\section*{The full dipole sum on an infinite chain}

\subsection*{The chain and its band}

\textbf{Student.} If I keep the coupling $J$ between nearest neighbours and drop the rest, the exciton band of a chain is $E_0+2J\cos ka$, with edges $E_0\pm 2J$ and a parabola at $k=0$. The dipole coupling to the second neighbour is already eight times weaker. Why should the distant molecules change the form of the band?

\textbf{Lecturer.} To decide that, we need a definite model. Take identical molecules fixed at positions $ja$, with $j$ running over all integers. Each has a ground state and one excited state, whose excitation energy within the chain is $E_0$. In the state $|j\rangle$ molecule $j$ is excited and the others are not. These states are orthonormal, and we work in the space they span.

The transition dipoles are point dipoles of magnitude $\mu$, parallel to each other and perpendicular to the chain axis: this is our H-stack. They interact through the instantaneous Coulomb field in a uniform medium of constant relative permittivity $\varepsilon_r$. For parallel dipoles at an angle $\theta$ to the axis the orientation factor is $1-3\cos^2\theta$, which equals 1 here. In SI units, molecules $n$ sites apart therefore have the coupling
\begin{equation}
J_n=\frac{J}{n^3},\qquad J=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon_r a^3}>0,
\label{eq:J}
\end{equation}
and the Hamiltonian is
\begin{equation}
H=E_0\sum_j|j\rangle\langle j|+\sum_j\sum_{n=1}^{\infty}J_n\bigl(|j\rangle\langle j+n|+|j+n\rangle\langle j|\bigr).
\end{equation}

\textbf{Student.} Translation symmetry then gives Bloch waves $\sum_j e^{ikja}|j\rangle$. The two neighbours at distance $na$ contribute $J_n(e^{ikna}+e^{-ikna})$, so with $q=ka$ in the zone $-\pi<q\le\pi$,
\begin{equation}
E(k)=E_0+2J\sum_{n=1}^{\infty}\frac{\cos nq}{n^3}.
\label{eq:band}
\end{equation}

\textbf{Lecturer.} The terms are bounded by $1/n^3$, so the series converges uniformly and $E(k)$ is continuous. Two values follow at once in terms of the Riemann zeta function, $\zeta(s)=\sum_{n\ge1}n^{-s}$ for $\mathrm{Re}\,s>1$. At $q=0$ the sum is $\zeta(3)$. At $q=\pi$ the even $n$ contribute $\zeta(3)/8$ and the odd $n$ contribute $-7\zeta(3)/8$. Hence
\begin{equation}
\begin{aligned}
E(0)&=E_0+2\zeta(3)J=E_0+2.404\,J,\\
E(\pi/a)&=E_0-\tfrac32\zeta(3)J=E_0-1.803\,J.
\end{aligned}
\label{eq:edges}
\end{equation}

\textbf{Student.} Two values are not yet two edges. The first is the maximum, since every cosine equals 1 there, but a sum of many cosines could have its minimum inside the zone. And for the parabola I would simply put $\cos nq\approx1-n^2q^2/2$ in each term.

\textbf{Lecturer.} Your expansion gives $-Jq^2\sum_n 1/n$, and the harmonic series diverges. The curvature weights each coupling by $n^2$, which is how the distant molecules come to matter. So we have two tasks: to prove that the band falls monotonically from $q=0$ to $q=\pi$, and to find its form at small $q$ without expanding term by term. Define
\begin{equation}
D(q)=\sum_{n=1}^{\infty}\frac{\cos nq-1}{n^3},\qquad E(k)-E(0)=2J\,D(q).
\label{eq:D}
\end{equation}
This function is even, so we may take $q>0$. It also obeys $D(2\pi-q)=D(q)$, which forces $D'(\pi)=0$ once we know that it is differentiable there.

\subsection*{First route: sum the curvature, then integrate}

\textbf{Lecturer.} Two derivatives with respect to $q$ turn $1/n^3$ into $1/n$, and a power series with coefficients $1/n$ is a logarithm.

\textbf{Student.} But the twice differentiated series does not converge absolutely, and at $q=0$ it does not converge at all. What allows you to differentiate under the sum?

\textbf{Lecturer.} We first insert a convergence factor $r^n$, with $0<r<1$:
\begin{equation}
D_r(q)=\sum_{n=1}^{\infty}r^n\,\frac{\cos nq-1}{n^3}.
\end{equation}
Now every differentiated series converges uniformly. From $\sum_{n\ge1}z^n/n=-\ln(1-z)$ for $|z|<1$, with $z=re^{iq}$ and the principal logarithm,
\begin{equation}
D_r''(q)=-\sum_{n=1}^{\infty}\frac{r^n\cos nq}{n}=\tfrac12\ln\bigl(1-2r\cos q+r^2\bigr).
\end{equation}
The series also gives $D_r(0)=0$ and $D_r'(0)=0$. Integrating twice from the origin, we obtain
\begin{equation}
D_r(q)=\frac12\int_0^q(q-u)\ln\bigl(1-2r\cos u+r^2\bigr)\,du.
\end{equation}

\textbf{Student.} That moves the difficulty into the limit $r\to1$, where the logarithm becomes infinite at $u=0$.

\textbf{Lecturer.} The singularity is integrable. Write the argument of the logarithm as $(1-r)^2+4r\sin^2(u/2)$. For $\tfrac12\le r<1$ it lies between $2\sin^2(u/2)$ and 4, so the modulus of the logarithm is bounded by an integrable function that does not depend on $r$. The dominated convergence theorem lets us take the limit inside the integral. On the left, the terms are bounded by $2/n^3$, so $D_r$ tends to $D$. For $0\le q\le2\pi$ this gives
\begin{equation}
D(q)=\int_0^q(q-u)\ln\Bigl(2\sin\frac u2\Bigr)\,du,
\label{eq:int}
\end{equation}
and differentiating the integral gives, for $0<q<2\pi$,
\begin{equation}
D'(q)=\int_0^q\ln\Bigl(2\sin\frac u2\Bigr)\,du,\qquad D''(q)=\ln\Bigl(2\sin\frac q2\Bigr).
\label{eq:curv}
\end{equation}

\textbf{Student.} Then I can settle the edges. The curvature is negative for $0<q<\pi/3$, where $2\sin(q/2)<1$, and positive for $\pi/3<q\le\pi$. The slope starts from zero, falls until $q=\pi/3$, and then rises steadily to $D'(\pi)=0$. It is therefore negative throughout $0<q<\pi$, and the two values in \eqref{eq:edges} are the edges. But I still do not see the form of the band at small $q$.

\textbf{Lecturer.} Separate the singular part of the logarithm with Euler's product,
\begin{equation}
2\sin\frac u2=u\prod_{l=1}^{\infty}\Bigl[1-\Bigl(\frac{u}{2\pi l}\Bigr)^2\Bigr].
\end{equation}
For $0<u<2\pi$ take the logarithm and expand the logarithm of each bracket. All terms of the resulting double series have the same sign, so we may sum over $l$ first:
\begin{equation}
\ln\Bigl(2\sin\frac u2\Bigr)=\ln u-\sum_{p=1}^{\infty}\frac{\zeta(2p)}{p}\Bigl(\frac{u}{2\pi}\Bigr)^{2p}.
\end{equation}
The power series converges uniformly on $0\le u\le q$ when $q<2\pi$, so it can be integrated term by term in \eqref{eq:int}. The integrals we need are
\begin{equation}
\begin{aligned}
\int_0^q(q-u)\ln u\,du&=\frac{q^2}{2}\ln q-\frac{3q^2}{4},\\
\int_0^q(q-u)\,u^{2p}\,du&=\frac{q^{2p+2}}{(2p+1)(2p+2)}.
\end{aligned}
\end{equation}
Multiply by $2J$ and use the evenness of $D$. For $0<|q|<2\pi$,
\begin{equation}
E(k)-E(0)=-Jq^2\Bigl[\frac32-\ln|q|\Bigr]-J\,R(q),
\label{eq:result}
\end{equation}
with the remainder
\begin{equation}
R(q)=q^2\sum_{p=1}^{\infty}\frac{\zeta(2p)}{p(p+1)(2p+1)}\Bigl(\frac{q}{2\pi}\Bigr)^{2p}.
\label{eq:R}
\end{equation}

\textbf{Student.} The last infinite sum we met in an expansion diverged. How large is this one?

\textbf{Lecturer.} Its terms are positive, and the first is $q^4/144$ because $\zeta(2)=\pi^2/6$. The coefficients decrease with $p$, so a geometric series bounds the sum from above. Within the zone $(q/2\pi)^2\le\tfrac14$, and hence
\begin{equation}
\frac{q^4}{144}\le R(q)\le\frac{q^4}{144\,[1-(q/2\pi)^2]}\le\frac{q^4}{108}.
\end{equation}
At $q=1$ the remainder is 0.46\% of the term that precedes it in \eqref{eq:result}. Since $R$ is analytic at the origin, the whole nonanalytic part of the band there is $Jq^2\ln|q|$.

\subsection*{Second route: the poles of a Mellin transform}

\textbf{Student.} That argument rests on recognising a logarithm and on fixing two constants of integration. Can you get the logarithm and the $\tfrac32$ without differentiating the lattice sum?

\textbf{Lecturer.} Start again from \eqref{eq:D}. Each term is the same function, $\cos x-1$, evaluated at $x=nq$ and weighted by a power of $n$. The Mellin transform
\begin{equation}
M(s)=\int_0^\infty q^{s-1}D(q)\,dq,\qquad s=\sigma+it,
\end{equation}
with $\sigma$ and $t$ real, turns such a change of scale into a factor. For $-2<\sigma<0$, an integration by parts has no boundary terms and gives
\begin{equation}
\int_0^\infty x^{s-1}(\cos x-1)\,dx=\frac1s\int_0^\infty x^{s}\sin x\,dx=\Gamma(s)\cos\frac{\pi s}{2}.
\end{equation}
The last step uses Euler's integral $\int_0^\infty x^{z-1}\sin x\,dx=\Gamma(z)\sin(\pi z/2)$, valid for $-1<\mathrm{Re}\,z<1$, at $z=s+1$. Substituting $x=nq$ in the $n$th term of $D$ produces the factor $n^{-s}$, and the sum over $n$ becomes a zeta function:
\begin{equation}
M(s)=\Gamma(s)\cos\frac{\pi s}{2}\;\zeta(s+3),\qquad -2<\sigma<0.
\label{eq:M}
\end{equation}

\textbf{Student.} You have exchanged an infinite sum with an integral over an infinite range.

\textbf{Lecturer.} The integral of the modulus of the $n$th term is a finite constant times $n^{-3-\sigma}$. These numbers have a finite sum for $\sigma>-2$, so Fubini's theorem permits the exchange.

To invert the transform we need its behaviour at large $|t|$. Continue \eqref{eq:M} analytically and use Riemann's functional equation,
\begin{equation}
\zeta(1-z)=2(2\pi)^{-z}\,\Gamma(z)\cos\frac{\pi z}{2}\;\zeta(z),
\end{equation}
at $z=s+3$. Since $\Gamma(s+3)=s(s+1)(s+2)\Gamma(s)$ and $\cos[\pi(s+3)/2]=\sin(\pi s/2)$, it gives
\begin{equation}
M(s)=\frac{(2\pi)^{s+3}\cot(\pi s/2)\,\zeta(-2-s)}{2s(s+1)(s+2)}.
\label{eq:M2}
\end{equation}
For $|t|\ge1$ the cotangent is bounded. The growth theorem for the zeta function gives $\zeta(z)=O(|\mathrm{Im}\,z|)$ at large $|\mathrm{Im}\,z|$, uniformly for $\mathrm{Re}\,z\ge-\tfrac12$. Thus $M(s)=O(t^{-2})$ in any vertical strip of finite width with $\sigma\le-\tfrac32$. In particular $M$ is absolutely integrable along $\sigma=-\tfrac32$. As $D$ is continuous, Mellin's inversion theorem applies:
\begin{equation}
D(q)=\frac{1}{2\pi i}\int_{-3/2-i\infty}^{-3/2+i\infty}M(s)\,q^{-s}\,ds.
\label{eq:inv}
\end{equation}
Now move the line to the left. The horizontal sides of the rectangle vanish by the same estimate, and the rectangle is traversed counterclockwise, so each pole that we cross adds its residue.

\textbf{Student.} A simple pole at $s=s_0$ gives the pure power $q^{-s_0}$. Where would a logarithm come from?

\textbf{Lecturer.} From a double pole. Look at the factors of \eqref{eq:M}. At the negative odd integers the poles of $\Gamma(s)$ are cancelled by zeros of the cosine, while at the negative even integers they survive. The zeta factor has a single pole, at $s+3=1$, and it coincides with the pole of $\Gamma(s)$ at $s=-2$. Put $s=-2+\delta$ and write $\gamma$ for Euler's constant. Using $\Gamma(-2+\delta)=\Gamma(1+\delta)/[\delta(1-\delta)(2-\delta)]$ and $\Gamma(1+\delta)=1-\gamma\delta+O(\delta^2)$, we have
\begin{equation}
\begin{aligned}
\Gamma(s)&=\frac{1}{2\delta}\Bigl[1+\Bigl(\frac32-\gamma\Bigr)\delta+O(\delta^2)\Bigr],\\
\cos\frac{\pi s}{2}&=-1+O(\delta^2),\\
\zeta(s+3)&=\frac1\delta\bigl[1+\gamma\delta+O(\delta^2)\bigr],\\
q^{-s}&=q^2\bigl[1-\delta\ln q+O(\delta^2)\bigr].
\end{aligned}
\end{equation}
In the coefficient of $1/\delta$ of their product, Euler's constant cancels:
\begin{equation}
\mathop{\mathrm{Res}}_{s=-2}\,M(s)q^{-s}=-\frac{q^2}{2}\Bigl[\frac32-\ln q\Bigr].
\label{eq:res1}
\end{equation}

\textbf{Student.} So here the $\tfrac32$ arises as $1+\tfrac12$, from the factors $1-\delta$ and $2-\delta$. The remaining poles are simple and lie at $s=-2p-2$, with $p=1,2,\dots$ In \eqref{eq:M2} the cotangent has residue $2/\pi$ at each of them, which gives
\begin{equation}
\mathop{\mathrm{Res}}_{s=-2p-2}M(s)q^{-s}=-\frac{q^2}{2}\,\frac{\zeta(2p)}{p(p+1)(2p+1)}\Bigl(\frac{q}{2\pi}\Bigr)^{2p}.
\label{eq:res2}
\end{equation}
But a sum of residues need not equal the function. You still have to dispose of the integral along the displaced line.

\textbf{Lecturer.} Stop at $\sigma=-2P-3$, with an integer $P\ge1$, so that the poles up to $p=P$ have been crossed. On that line the cotangent has modulus $|\tanh(\pi t/2)|\le1$, the zeta factor in \eqref{eq:M2} has modulus at most $\zeta(3)$, and $|s(s+1)(s+2)|\ge(9+t^2)^{3/2}$. The remaining integral $I_P$, including its factor $1/2\pi i$, therefore obeys
\begin{equation}
|I_P|\le2\pi^2\zeta(3)\Bigl(\frac{q}{2\pi}\Bigr)^{2P+3}\int_{-\infty}^{\infty}\frac{dt}{(9+t^2)^{3/2}}
=\frac{4\pi^2}{9}\zeta(3)\Bigl(\frac{q}{2\pi}\Bigr)^{2P+3}.
\end{equation}
For $0<q<2\pi$ it tends to zero as $P$ grows. Thus $D$ is the sum of the residues \eqref{eq:res1} and \eqref{eq:res2}. Multiplied by $2J$, that sum is \eqref{eq:result} with the remainder \eqref{eq:R}, term for term.

\textbf{Student.} For the edges we used the closed form of the curvature. An independent derivation may not borrow it.

\textbf{Lecturer.} The residue series suffices. Apart from its logarithmic term it is a power series, which may be differentiated inside its radius of convergence:
\begin{equation}
\begin{aligned}
D'(q)&=q\Bigl[\ln q-1-\sum_{p=1}^{\infty}\frac{\zeta(2p)}{p(2p+1)}\Bigl(\frac{q}{2\pi}\Bigr)^{2p}\Bigr],\\
D''(q)&=\ln q-\sum_{p=1}^{\infty}\frac{\zeta(2p)}{p}\Bigl(\frac{q}{2\pi}\Bigr)^{2p}.
\end{aligned}
\label{eq:slope}
\end{equation}
For $0<q\le e$ the first bracket is negative, since $\ln q\le1$. For $e\le q\le\pi$ the second line gives
\begin{equation}
D''(q)\ge1-\zeta(2)\sum_{p=1}^{\infty}4^{-p}=1-\frac{\pi^2}{18}>0.
\end{equation}
On that interval the slope rises to $D'(\pi)=0$, so it is negative before it gets there. Once more the band falls monotonically, and \eqref{eq:edges} gives its edges.

The zone boundary also lets us compare the routes. The integral \eqref{eq:int} gives $D(\pi)=-2.10360$, the residue series gives $-2.10360$, and the direct sum over odd $n$ gives $-\tfrac74\zeta(3)=-2.10360$. The bandwidth is
\begin{equation}
W=-2J\,D(\pi)=\tfrac72\zeta(3)J=4.207\,J,
\end{equation}
in place of your $4J$.

\subsection*{The effective mass and a model stack}

\textbf{Student.} The term $q^2\ln|q|$ vanishes at the origin, and by \eqref{eq:slope} so does the slope. The top of the band is flat, with zero group velocity. Why can I not give it a mass?

\textbf{Lecturer.} A mass $m^*$ at $k=0$ would mean $E(k)-E(0)=\hbar^2k^2/2m^*+o(k^2)$. But by \eqref{eq:result} the ratio $[E(k)-E(0)]/k^2$ tends to $-\infty$, so no parabola of finite curvature matches the band. Away from the origin, \eqref{eq:curv} defines a local inverse mass,
\begin{equation}
\frac{1}{m^*(k)}=\frac{1}{\hbar^2}\frac{d^2E}{dk^2}=\frac{2Ja^2}{\hbar^2}\ln\Bigl(2\sin\frac{|q|}{2}\Bigr).
\label{eq:mass}
\end{equation}
It diverges logarithmically as $k\to0$, and $m^*(k)$ tends to zero from below. There is no finite, nonzero effective mass at the top of the band. At the bottom the band is analytic, and the mass is $\hbar^2/(2Ja^2\ln2)$.

\textbf{Student.} Suppose I cut the sum off after $N$ neighbours. A finite sum of cosines is analytic, so it does have a mass at $k=0$.

\textbf{Lecturer.} It does, and your term-by-term expansion gives it:
\begin{equation}
m_N^*=-\frac{\hbar^2}{2Ja^2}\Bigl(\sum_{n=1}^{N}\frac1n\Bigr)^{-1}.
\end{equation}
The harmonic sum grows as $\ln N$, so this mass also tends to zero. Its value is set by your cutoff.

For numbers, take a model of an H-stack of phthalocyanines with spacing $a=3.4$~\AA. We assume a transition dipole of 4~D, a relative permittivity of 3 and $E_0=2$~eV; the results belong to this model and are not properties of the compound. Equation \eqref{eq:J} gives $J=84.7$~meV. The band runs from 1.847~eV to 2.204~eV and has a width of 356~meV. A light field that is uniform along the chain and polarised along the dipoles couples the ground state to $\sum_j|j\rangle$, which is the $k=0$ wave. The absorbing state thus lies 204~meV above $E_0$, at the very point where the curvature diverges.

In units of the electron mass $m_e$, your cutoff gives $m_N^*=-3.89$ for nearest neighbours, $-1.33$ for $N=10$ and $-0.750$ for $N=100$. The full band has the mass $5.61\,m_e$ at its bottom. Near its top, \eqref{eq:result} and \eqref{eq:mass} give the following values.

\begin{center}
\begin{tabular}{cccc}
$q=ka$ & $[E(0)-E(k)]/Jq^2$ & $\tfrac32-\ln q$ & $m^*(k)/m_e$\\
\hline
0.5 & 2.1949 & 2.1931 & $-5.53$\\
0.1 & 3.8027 & 3.8026 & $-1.69$\\
0.01 & 6.1052 & 6.1052 & $-0.845$
\end{tabular}
\end{center}

For a parabola the second column would be constant. Here it grows without bound as $q$ decreases.

With $q$ on a logarithmic axis, the ratio $[E(0)-E(k)]/Jq^2$ of the full band follows the straight line $\tfrac32-\ln q$ and departs from it only towards the zone boundary. Your sums, cut off at $N=1$, $10$ and $100$, level off instead at $\sum_{n=1}^{N}1/n$ once $q$ falls below about $1/N$. Each plateau is a parabola with its own mass $m_N^*$, and the full band never reaches one.

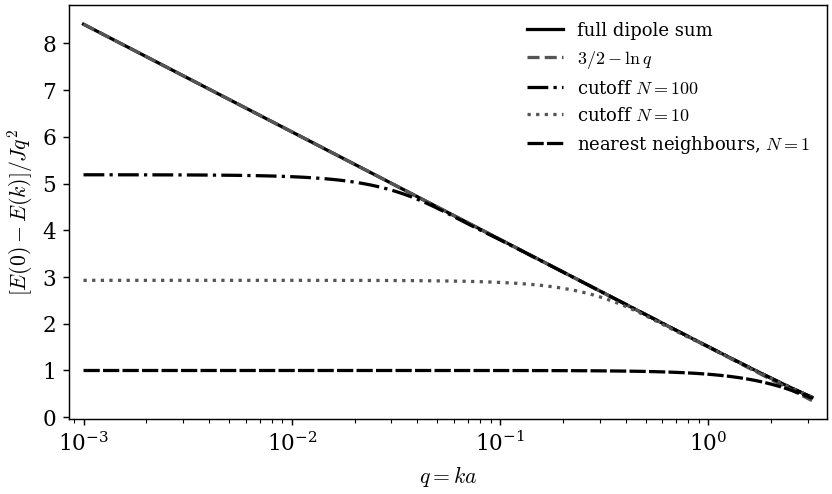

\subsection*{What each route assumes}

\textbf{Student.} Both derivations start from \eqref{eq:band}, so their agreement cannot test the premises behind that equation.

\textbf{Lecturer.} Those premises are common to both: an infinite, rigid, periodic chain of identical two-level molecules; one excitation in an orthonormal site basis; an instantaneous interaction with constant screening; and the law $J/n^3$ at every distance. Both routes also use the symmetry of $D$ about $q=\pi$ and the two direct sums \eqref{eq:edges}. The sign $J>0$ puts $k=0$ at the top. For $J<0$ the same formulas hold with the upper and lower edges exchanged.

\textbf{Student.} I object most to the point dipoles at a spacing of 3.4~\AA. If the transition charge is spread over a length comparable to the spacing, does the logarithm survive?

\textbf{Lecturer.} Let the couplings be $J/n^3+\Delta_n$, with $\sum_n n^2|\Delta_n|$ finite. The extra contribution to $E(k)-E(0)$ is $2\sum_n\Delta_n(\cos nq-1)$. Because $|\cos x-1|\le x^2/2$, dominated convergence now justifies your expansion for this part, and
\begin{equation}
E(k)-E(0)=-Jq^2\Bigl[\frac32+\kappa-\ln|q|\Bigr]+o(q^2),\qquad
\kappa=\frac1J\sum_{n=1}^{\infty}n^2\Delta_n.
\end{equation}
The edge values and the constant $\tfrac32$ depend on the near couplings, while the coefficient of the logarithm is fixed by the tail.

For instance, replace each dipole by charges $\pm\mu/d$ a distance $d$ apart, centred on the axis and perpendicular to it. With $\lambda=d/a$, the four Coulomb terms between two molecules add up to
\begin{equation}
\frac{J}{n^3}+\Delta_n=\frac{2J}{\lambda^2}\Bigl[\frac1n-\frac{1}{\sqrt{n^2+\lambda^2}}\Bigr].
\end{equation}
Taylor's theorem gives $1-x/2\le(1+x)^{-1/2}\le1-x/2+3x^2/8$ for $x\ge0$. With $x=\lambda^2/n^2$ it follows that $-3J\lambda^2/(4n^5)\le\Delta_n\le0$, so the condition is met. For an assumed length $d=5$~\AA, the nearest-neighbour coupling becomes $0.405\,J$, the upper edge moves to $E_0+1.13\,J$, and $\kappa=-0.847$. The term $Jq^2\ln|q|$ is unchanged, and the curvature at $k=0$ still diverges.

\textbf{Student.} And what does each route assume beyond the model?

\textbf{Lecturer.} The first uses the fact that two derivatives reduce the exponent 3 to 1, where the sum is an elementary logarithm. It needs the convergence factor and dominated convergence to justify that step, the values $D_r(0)=D_r'(0)=0$ to fix the integration, and Euler's product for the expansion. It works with real $q$ and needs no analytic continuation. It delivers the curvature in closed form, and the logarithm in the band appears as the twice integrated singularity of that curvature.

The second uses the pure power law, which makes the transform factorise into a gamma function, a cosine and a zeta function. It needs the strip $-2<\sigma<0$ for absolute convergence, the continuity of $D$ for the inversion, and the continuation, functional equation and growth bound of $\zeta$ to move the contour. It does not differentiate the lattice sum and has no constants of integration. For couplings $J/n^\nu$ with $\nu>1$, its zeta factor would be $\zeta(s+\nu)$, with the pole at $s=1-\nu$. That pole meets the pole of $\Gamma(s)$ at $s=-2$ when $\nu=3$, so on this route the term $q^2\ln|q|$ follows from the dipolar exponent through a double pole. Both expansions hold for $0<|ka|<2\pi$, which together with the value $E(0)$ covers the whole Brillouin zone.